\section*{Gap enhancement by microwaves near $T_c$}

\subsection*{Problem}

A weak-coupling superconducting film in the dirty limit carries a uniform in-plane vector potential $A(t)=A_0\cos\omega t$, so the electric field has amplitude $\omega A_0$. SI units are used, the electron charge is $-e$, and $k$ is Boltzmann's constant. The film has diffusion constant $D$, normal density of states $N_0$ per spin, and transition temperature $T_c$ without radiation. The pairing has strength $\lambda$ and cutoff $E_c\gg kT_c$, and the gap $\Delta$ is real and uniform. Inelastic collisions relax the occupation $f=f_0+\delta f$ toward the Fermi function $f_0$ of a bath at temperature $T$, with an energy-independent time $\tau_E$. Write
\begin{equation}
w=\hbar\omega,\quad \nu=\frac{w}{\Delta},\quad
\alpha=\frac{De^2A_0^2}{2\hbar^2},\quad
\eta=\frac{T_c-T}{T_c},\quad \epsilon_n=(2n+1)\pi kT ,
\end{equation}
where sums over $n$ start at zero. Work to first order in the rate $\alpha$, in the range
\begin{equation}\label{range}
\hbar/\tau_E\ll w<2\Delta,\qquad \Delta\ll kT_c .
\end{equation}
The part of the gap that oscillates at $2\omega$ is itself of order $\alpha$ and averages to zero at this order, so $\Delta$ denotes the time average.

Show by two methods that the gap obeys
\begin{equation}\label{gl}
\frac{T_c-T}{T_c}-\frac{7\zeta(3)\Delta^2}{8\pi^2k^2T_c^2}-P+\Phi=0,
\end{equation}
with a depairing term $P$ and a gain $\Phi$ given by
\begin{equation}\label{terms}
P=\frac{\pi\hbar\alpha}{2kT_c},\qquad
\Phi=-2\int_\Delta^\infty\frac{\delta f(E)\,dE}{\sqrt{E^2-\Delta^2}} .
\end{equation}
Show that for $\hbar\omega\ll\Delta$
\begin{equation}\label{gain}
\Phi=\frac{\alpha\tau_E(\hbar\omega)^2}{2\Delta\,kT_c}
\left[\ln\frac{8\Delta}{\hbar\omega}-1\right],
\end{equation}
so that radiation enhances the gap when
\begin{equation}\label{crit}
\omega^2\tau_E\left[\ln\frac{8\Delta}{\hbar\omega}-1\right]>\frac{\pi\Delta}{\hbar}.
\end{equation}
State what each method assumes, and find the shift of the gap seen by a tunnel junction on a model film.

\subsection*{Route A: quasiparticles and the golden rule}

\paragraph{A1. Gap equation.}
Pair each eigenstate of the disordered film, of energy $\xi$ from the Fermi level, with its time reverse. The Bogoliubov quasiparticles have energy $E=\sqrt{\xi^2+\Delta^2}$, positive amplitudes with $u^2,v^2=\frac12(1\pm\xi/E)$, and reduced density of states $\rho(E)=E/\sqrt{E^2-\Delta^2}$. For an occupation that is the same at $\pm\xi$, the BCS self-consistency condition is
\begin{equation}\label{bcs}
\frac1\lambda=\int_0^{E_c}\frac{1-2f(E)}{E}\,d\xi .
\end{equation}
Since $d\xi/E=dE/\sqrt{E^2-\Delta^2}$, the part containing $\delta f$ is the $\Phi$ of \eqref{terms}. The thermal part has $1-2f_0=\tanh(E/2kT)$. At $\Delta=0$ it equals $\ln(E_c/kT)$ plus a constant, and at $T_c$ this equals $1/\lambda$. The difference is $\ln(T_c/T)$, which is $\eta$ to first order. For the dependence on $\Delta$ use the partial fractions
\begin{equation}\label{pf}
\frac{\tanh(E/2kT)}{E}=4kT\sum_n\frac{1}{E^2+\epsilon_n^2}.
\end{equation}
The term of order $\Delta^2$ in \eqref{bcs} is then
\begin{equation}
-4kT\Delta^2\sum_n\int_0^\infty\frac{d\xi}{(\xi^2+\epsilon_n^2)^2}
=-\pi kT\Delta^2\sum_n\frac1{\epsilon_n^3}
=-\frac{7\zeta(3)\Delta^2}{8\pi^2k^2T^2},
\end{equation}
because $\sum_n(2n+1)^{-3}=7\zeta(3)/8$.

\paragraph{A2. Depairing.}
The vector potential also changes the thermal part itself. To lowest order in $\Delta/kT$ this change can be found at $\Delta=0$. For a static $A$, de Gennes's formula gives the thermal part in terms of the autocorrelation $C(s)$ of the time-reversal operator over a time $s$:
\begin{equation}
\mathcal K=\frac{4\pi kT}{\hbar}\sum_n\int_0^\infty e^{-2\epsilon_ns/\hbar}\,C(s)\,ds .
\end{equation}
Without a field $C=1$, and $\mathcal K=2\pi kT\sum_n1/\epsilon_n$, cut off at $E_c$, is the logarithm of step A1. In a field, $C$ is the mean of the phase factor $\exp(2ieAX/\hbar)$ that a pair gathers over a displacement $X$ along $A$. For diffusion $X$ is Gaussian with variance $2Ds$, so
\begin{equation}
C(s)=\exp\left(-4De^2A^2s/\hbar^2\right).
\end{equation}
The kernel decays in a time $\hbar/2\pi kT$, which is short against the period because $w\ll kT$. We therefore treat $A$ as static and then replace $A^2$ by its mean $A_0^2/2$. To first order $C-1=-4\alpha s$. With $y=2\pi kTs/\hbar$ the sum of exponentials is $1/(2\sinh y)$, and
\begin{equation}
\delta\mathcal K=-\frac{2\hbar\alpha}{\pi kT}\int_0^\infty\frac{y\,dy}{\sinh y}
=-\frac{\pi\hbar\alpha}{2kT},
\end{equation}
since the integral is $\pi^2/4$. Adding this to the terms of step A1 and putting $T=T_c$ in the small terms gives \eqref{gl} and \eqref{terms}.

\paragraph{A3. Transition rates.}
The field couples to the electron velocity along $A$. Take the mean square matrix element between eigenstates to be independent of energy. In the normal state the golden rule then gives one constant rate $r$ for absorbing or emitting a quantum. With Pauli blocking, the net upward flow between occupations $f$ and $f'$ is proportional to $f(1-f')-f'(1-f)=f-f'$. The power absorbed per volume is
\begin{equation}
2N_0rw\int_{-\infty}^\infty[f_0(\xi)-f_0(\xi+w)]\,d\xi=2N_0rw^2 .
\end{equation}
The Drude conductivity $2N_0e^2D$ gives the same power as $N_0e^2D\omega^2A_0^2$. Hence $r=\alpha$.

In the superconductor a quantum with $w<2\Delta$ cannot break a pair, so it scatters existing quasiparticles. The velocity is odd under time reversal, and the coherence factor for scattering is therefore
\begin{equation}
(uu'+vv')^2=\frac12\left(1+\frac{\xi\xi'+\Delta^2}{EE'}\right).
\end{equation}
The term $\xi\xi'$ cancels in the sum over the two signs of $\xi'$. The rate from $E$ to $E'=E\pm w$ is thus $\alpha\rho(E')(1+\Delta^2/EE')$. It does not depend on the sign of $\xi$, as \eqref{bcs} requires.

\paragraph{A4. Steady state.}
To first order in $\alpha$ the occupations in the pumping term are thermal. The net flow from $E$ to $E+w$, per energy interval and in units of $4N_0$, is
\begin{equation}
j(E)=\alpha\,\frac{E(E+w)+\Delta^2}{\sqrt{(E^2-\Delta^2)[(E+w)^2-\Delta^2]}}\,[f_0(E)-f_0(E+w)]
\end{equation}
for $E>\Delta$, and $j=0$ for $E<\Delta$. Relaxation balances inflow minus outflow:
\begin{equation}\label{bal}
\rho(E)\,\frac{\delta f(E)}{\tau_E}=j(E-w)-j(E).
\end{equation}
The right side integrates to zero, so the number of quasiparticles is unchanged. Write $\Phi=-2\int\rho\,\delta f\,dE/E$, insert \eqref{bal}, and shift the variable in the inflow term:
\begin{equation}\label{thermal}
\Phi=2\tau_E\int_\Delta^\infty j(E)\left(\frac1E-\frac1{E+w}\right)dE .
\end{equation}
The integrand is positive. The radiation moves quasiparticles to higher energy, where their weight $1/E$ in the gap equation is smaller.

The difference $f_0(E)-f_0(E+w)$ is bounded by $w/4kT$ and tends to this value for $E,w\ll kT$. The remaining factors fall as $E^{-2}$ and are integrable, so the replacement gives the leading order in $\Delta/kT$. With $E=\Delta x$,
\begin{equation}\label{L}
\Phi=\frac{\alpha\tau_Ew^2}{2\Delta\,kT_c}L(\nu),\qquad
L(\nu)=\int_1^\infty\frac{[x(x+\nu)+1]\,dx}{x(x+\nu)\sqrt{(x^2-1)[(x+\nu)^2-1]}} .
\end{equation}

\paragraph{A5. The logarithm.}
For $\nu\ll1$ split the integral at $x=1+c$, with $\nu\ll c\ll1$. Below this point put $x=1+y$ and keep the leading order in $y$ and $\nu$. Above it put $\nu=0$. The two parts are
\begin{equation}
\int_0^c\frac{dy}{\sqrt{y(y+\nu)}}\simeq\ln\frac{4c}{\nu},\qquad
\int_{1+c}^\infty\left(\frac{2}{x^2-1}-\frac1{x^2}\right)dx\simeq\ln\frac2c-1 .
\end{equation}
The splitting point cancels in the sum, $L\simeq\ln(8/\nu)-1$, which proves \eqref{gain}.

\paragraph{A6. Criterion.}
Let $\Delta_0$ be the gap without radiation. Linearising \eqref{gl} about it gives
\begin{equation}\label{shift}
\Delta_0=kT_c\sqrt{\frac{8\pi^2\eta}{7\zeta(3)}},\qquad
\frac{\delta\Delta}{\Delta_0}=\frac{\Phi-P}{2\eta},
\end{equation}
with $\Phi$ taken at $\Delta_0$. The gap grows when $\Phi/P=\hbar\omega^2\tau_EL/\pi\Delta$ exceeds one, which is \eqref{crit}. The intensity cancels from this condition.

\subsection*{Route B: Keldysh Green functions}

\paragraph{B1. Equation of motion.}
Let $\sigma_1,\sigma_2,\sigma_3$ be the Pauli matrices in Nambu space. The quasiclassical Green function $\check g$ is upper triangular in Keldysh space, with retarded and advanced diagonal blocks $\hat g^R,\hat g^A$ and corner block $\hat g^K$. It obeys $\check g^2=1$ and the Usadel equation
\begin{equation}
\hbar D\,\tilde\nabla(\check g\tilde\nabla\check g)
+i[E\sigma_3+i\Delta\sigma_2+i\gamma\check g_b,\check g]=0,
\end{equation}
where products are convolutions in time. The bath is represented by $\gamma=\hbar/2\tau_E$, $\hat g_b^{R,A}=\pm\sigma_3$ and $\hat g_b^K=2h_0\sigma_3$, with $h_0=\tanh(E/2kT)$.

In a uniform film the covariant gradient $\tilde\nabla$ reduces to $(ie/\hbar)[A\sigma_3,\,\cdot\,]$. With $\check g^2=1$ the first term becomes $-(De^2/\hbar)[A\sigma_3\check gA\sigma_3,\check g]$. Each factor $A$ shifts the energy by $\pm w$ with amplitude $A_0/2$, and the stationary part has two opposite shifts. To first order in $\alpha$,
\begin{equation}\label{us}
[E\sigma_3+i\Delta\sigma_2+\check S,\check g]=0,\qquad
\check S=i\gamma\check g_b+\frac{i\hbar\alpha}{2}\sum_\pm\sigma_3\check g_\pm\sigma_3 ,
\end{equation}
where a subscript $\pm$ means the argument $E\pm w$. Write
\begin{equation}
\hat g^R=G\sigma_3+iF\sigma_2,\quad
\hat g^A=-G^*\sigma_3-iF^*\sigma_2,\quad
\hat g^K=h\,(\hat g^R-\hat g^A),
\end{equation}
with $G^2-F^2=1$. The function $h$ is odd in $E$ and equals $1-2f$ for $E>0$. Put $N=\mathrm{Re}\,G$ and $R=\mathrm{Re}\,F$, which are even and odd in $E$ respectively. With $h=h_0+\delta h$, self-consistency reads
\begin{equation}\label{sc}
\frac1\lambda=\frac1\Delta\int_0^{E_c}Rh_0\,dE+\frac1\Delta\int_0^\infty R\,\delta h\,dE .
\end{equation}
Since $\delta h$ is of order $\alpha$, the second integral takes the field-free $R$. The change of the spectrum and the change of the occupation therefore add.

\paragraph{B2. Retarded block.}
Conjugation with $\sigma_3$ reverses the sign of $\sigma_2$. With $z=E+i\gamma$, the retarded block of \eqref{us} is
\begin{equation}\label{ret}
F\Big(z+\frac{i\hbar\alpha}{2}\sum_\pm G_\pm\Big)
=G\Big(\Delta-\frac{i\hbar\alpha}{2}\sum_\pm F_\pm\Big).
\end{equation}
Without radiation $G=z/\sqrt{z^2-\Delta^2}$ and $F=\Delta/\sqrt{z^2-\Delta^2}$, where the root tends to $z$ at large $|z|$.

The function $F$ is analytic in the upper half plane, and its imaginary part is even on the real axis. The first integral in \eqref{sc} is thus half the integral of $Fh_0$ over both signs of $E$. Closing the contour around the poles $E=i\epsilon_n$ of $h_0$, each of residue $2kT$, turns it into $2\pi kT\sum_n iF(i\epsilon_n)$, cut off at $E_c$.

At these poles $|z|\gg\Delta$, so the term of order $\alpha$ follows from \eqref{ret} with $G=1$ and $F_\pm=\Delta/(z\pm w)$. The field-independent shift caused by $\gamma$ is included in $T_c$, and $\gamma\ll kT$ is then dropped beside $\epsilon_n$. This gives
\begin{equation}
\frac{iF(i\epsilon_n)}{\Delta}=\frac1{\epsilon_n}-\frac{\Delta^2}{2\epsilon_n^3}
-\hbar\alpha\left(\frac1{\epsilon_n^2}+\frac1{\epsilon_n^2+w^2}\right).
\end{equation}
Multiply by $2\pi kT$ and sum. The first term, less $1/\lambda$, gives $\ln(T_c/T)\simeq\eta$. The second gives $-7\zeta(3)\Delta^2/8\pi^2k^2T^2$. The third is summed with the series \eqref{pf} and gives $-P$, where
\begin{equation}\label{Pw}
P=\frac{\pi\hbar\alpha}{4kT}\left[1+\frac{2kT}{w}\tanh\frac{w}{2kT}\right].
\end{equation}
For $w\ll kT$ the bracket tends to 2, and near $T_c$ this is the $P$ of \eqref{terms}.

\paragraph{B3. Keldysh block.}
By use of the retarded and advanced equations, the corner block of \eqref{us} becomes
\begin{equation}
Y\equiv\hat g^RZ-Z\hat g^A=0,\qquad Z=h(\hat S^R-\hat S^A)-\hat S^K .
\end{equation}
The matrix $Y$ has the form $y_0+y_1\sigma_1$. The normalisation of $\hat g^R$ and $\hat g^A$ implies $\hat g^RY+Y\hat g^A=0$, which forces $y_1=0$ once $y_0=0$. It therefore suffices to set the trace of $Y$ to zero. Here $\hat g^R-\hat g^A=2(N\sigma_3+iR\sigma_2)$ and
\begin{equation}
Z=2i\gamma\,\delta h\,\sigma_3+i\hbar\alpha\sum_\pm(h-h_\pm)(N_\pm\sigma_3-iR_\pm\sigma_2).
\end{equation}
The trace gives the kinetic equation, in which $h_0$ replaces $h$ on the right at first order:
\begin{equation}\label{kin}
N\,\frac{\delta h}{\tau_E}=\alpha\sum_\pm(NN_\pm+RR_\pm)(h_{0\pm}-h_0).
\end{equation}

\paragraph{B4. The gain.}
Call the last term of \eqref{sc} $\Phi$, and put $q=R/N$. Its integrand is even, so extend the integral to the whole axis and halve it. Insert \eqref{kin} and shift $E\to E+w$ in the term with the lower sign:
\begin{equation}\label{wide}
\Phi=\frac{\alpha\tau_E}{2\Delta}\int_{-\infty}^\infty(NN_++RR_+)(h_{0+}-h_0)(q-q_+)\,dE .
\end{equation}
With $z=\Delta\cosh(\theta_1+i\theta_2)$ one finds $q=\cos\theta_2/\cosh\theta_1$, so $|q|\le1$ at all energies.

Now let $\gamma/w\to0$ in the integral. Inside the gap $N$ and $R$ vanish while $q$ stays bounded. For $E>\Delta$,
\begin{equation}
N=\frac{E}{\sqrt{E^2-\Delta^2}},\qquad R=\frac{\Delta}{\sqrt{E^2-\Delta^2}},\qquad q=\frac\Delta E .
\end{equation}
With $\delta h=-2\delta f$, the last term of \eqref{sc} becomes the $\Phi$ of \eqref{terms}, which completes \eqref{gl}. For $w<2\Delta$ the integral \eqref{wide} reduces to the ranges $E>\Delta$ and $E<-\Delta-w$. The map $E\to-E-w$ shows that they contribute equally. To leading order in $\Delta/kT$ put $h_{0+}-h_0=w/2kT_c$. Then
\begin{equation}
\Phi=\frac{\alpha\tau_Ew^2}{2kT_c}\int_\Delta^\infty
\left[1+\frac{\Delta^2}{E(E+w)}\right]
\frac{dE}{\sqrt{(E^2-\Delta^2)[(E+w)^2-\Delta^2]}} .
\end{equation}

\paragraph{B5. Reduction to elliptic integrals.}
Put $a=1+\nu/2$, $\kappa=(2-\nu)/(2+\nu)$ and $p=(E+w/2)/\Delta$. The product under the root becomes $\Delta^4(p^2-a^2)(p^2-\kappa^2a^2)$, and $E(E+w)=\Delta^2(p^2-\nu^2/4)$. The substitution $p=a/\sin\varphi$ gives $\Phi=\alpha\tau_Ew^2L/(2\Delta\,kT_c)$ with
\begin{equation}
L=\frac1a\int_0^{\pi/2}\left[1+\frac{\sin^2\varphi}{a^2-\frac14\nu^2\sin^2\varphi}\right]
\frac{d\varphi}{\sqrt{1-\kappa^2\sin^2\varphi}} .
\end{equation}
As $\nu\to0$ the bracket tends uniformly to $1+\sin^2\varphi$, with a difference of order $\nu$. In terms of the complete elliptic integrals $\mathbf K$ and $\mathbf E$ of modulus $\kappa$,
\begin{equation}
L\simeq\mathbf K+\frac{\mathbf K-\mathbf E}{\kappa^2}.
\end{equation}
Since $1-\kappa^2=2\nu/a^2$, the limits are $\mathbf E\to1$ and $\mathbf K\simeq\frac12\ln[16/(1-\kappa^2)]\simeq\frac12\ln(8/\nu)$. Hence $L\simeq\ln(8/\nu)-1$, which is \eqref{gain}. By \eqref{gl}, $\Delta^2$ exceeds its field-free value when $\Phi>P$, and this inequality is \eqref{crit}.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both use weak-coupling BCS pairing, electron-hole symmetry and diffusive motion, with an elastic scattering rate large against $kT_c/\hbar$. The field and the gap are uniform. The bath stays at temperature $T$, and one time $\tau_E$ describes relaxation at all energies. Both give the term of first order in $\alpha$ within the range \eqref{range}. The logarithmic forms \eqref{gain} and \eqref{crit} need $\hbar\omega\ll\Delta$ in addition.

\paragraph{Route A.}
This route takes sharp quasiparticle levels from the start, with occupations that obey a rate equation. The condition $\omega\tau_E\gg1$ thus enters before any rate is written. The matrix element is taken as constant and is fixed by the Drude conductivity. Depairing is computed separately, for a quasistatic field at $\Delta=0$, and its addition to the gain is a premise.

\paragraph{Route B.}
This route assumes the quasiclassical Usadel equation, which requires a mean free path long against the Fermi wavelength. It also assumes a definite bath self-energy, which ties the level width $\gamma$ to $\tau_E$. The coherence factor, the rate $\alpha$ and the additivity of $P$ and $\Phi$ then follow from \eqref{us}. The field need not be quasistatic, as \eqref{Pw} shows. The condition $\omega\tau_E\gg1$ enters in step B4, after \eqref{wide} has been obtained for finite $\gamma$.

\subsection*{Application to a tunnel junction}

A model film stands for the aluminium electrode of a tunnel junction. Its assumed parameters are $T_c=$ 1.2 K, $\tau_E=$ 10 ns and $D=$ 100 cm$^2$/s, and the results below are those of the model. The cutoff is set by the Debye temperature of aluminium, 428 K (compiled value, Wikipedia), so $E_c/kT_c=$ 357. The film is held at $\eta=$ 0.02 and irradiated at 10 GHz, with a field amplitude of 0.4 V/m inside it.

These inputs give $w=$ 41.4 $\mu$eV, $\omega\tau_E=$ 628 and $10^3\alpha\tau_E=$ 4.68. From \eqref{shift}, $\Delta_0=$ 44.8 $\mu$eV, so $\Delta_0/kT_c=$ 0.433 and $\nu=$ 0.923. The quantum lies below the pair-breaking threshold, but $\nu$ is of order one, so we evaluate the gain from the unexpanded integral \eqref{thermal}. The two terms are
\begin{equation}
10^3\,\Phi=0.871,\qquad 10^6P=4.68.
\end{equation}
The leading order in $\Delta/kT$, equation \eqref{L}, has $L=$ 1.40 and gives the larger value $10^3\,\Phi=$ 1.21.

Let the counter-electrode be a superconductor of fixed gap $\Delta_2$, and let the junction neither disturb the film nor carry a microwave voltage. For sharp gap edges the quasiparticle current steps up at $eV=\Delta+\Delta_2$. By \eqref{shift} and the gain from \eqref{thermal}, the radiation moves this step to higher voltage by $\delta\Delta/e=$ 0.97 $\mu$V, which corresponds to 2.2 percent of the film's gap.

At the same temperature, \eqref{crit} becomes an equality at $\omega/2\pi=$ 0.35 GHz. There $\nu=$ 0.032 and $\omega\tau_E=$ 22, so this threshold lies in the range $\hbar/\tau_E\ll\hbar\omega\ll\Delta$. To leading order in $\Delta/kT$ and $\hbar\omega/\Delta$, weak radiation reduces the gap of the model film just below this frequency and enhances it just above.

The gain overtakes the depairing as the frequency rises, and it does so earlier the closer the film is to $T_c$, where the gap is smaller. The curves show $\Phi/P$, which does not depend on the intensity, from the logarithmic form \eqref{gain} with $T_c=$ 1.2 K and $\tau_E=$ 10 ns, at $\eta=$ 0.005, 0.01 and 0.02. The gap is enhanced above the line $\Phi=P$, which the curve for $\eta=$ 0.02 crosses at 0.35 GHz.

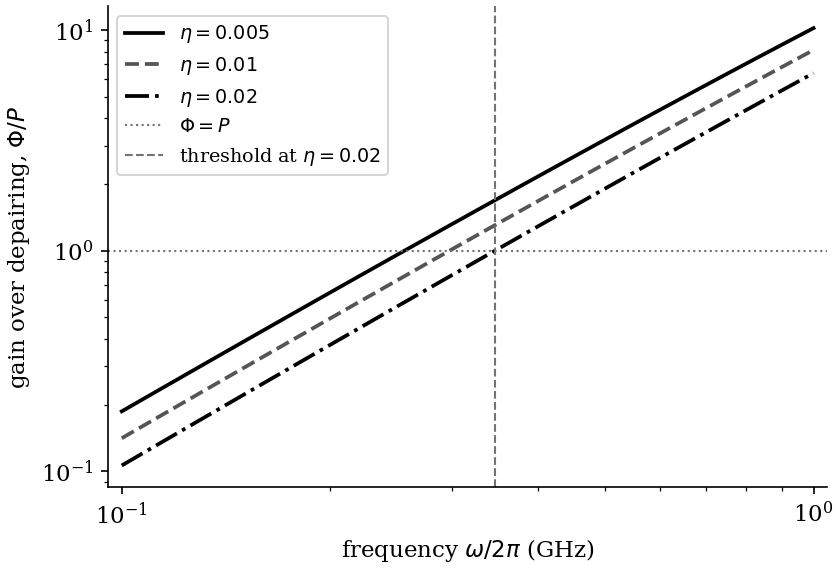

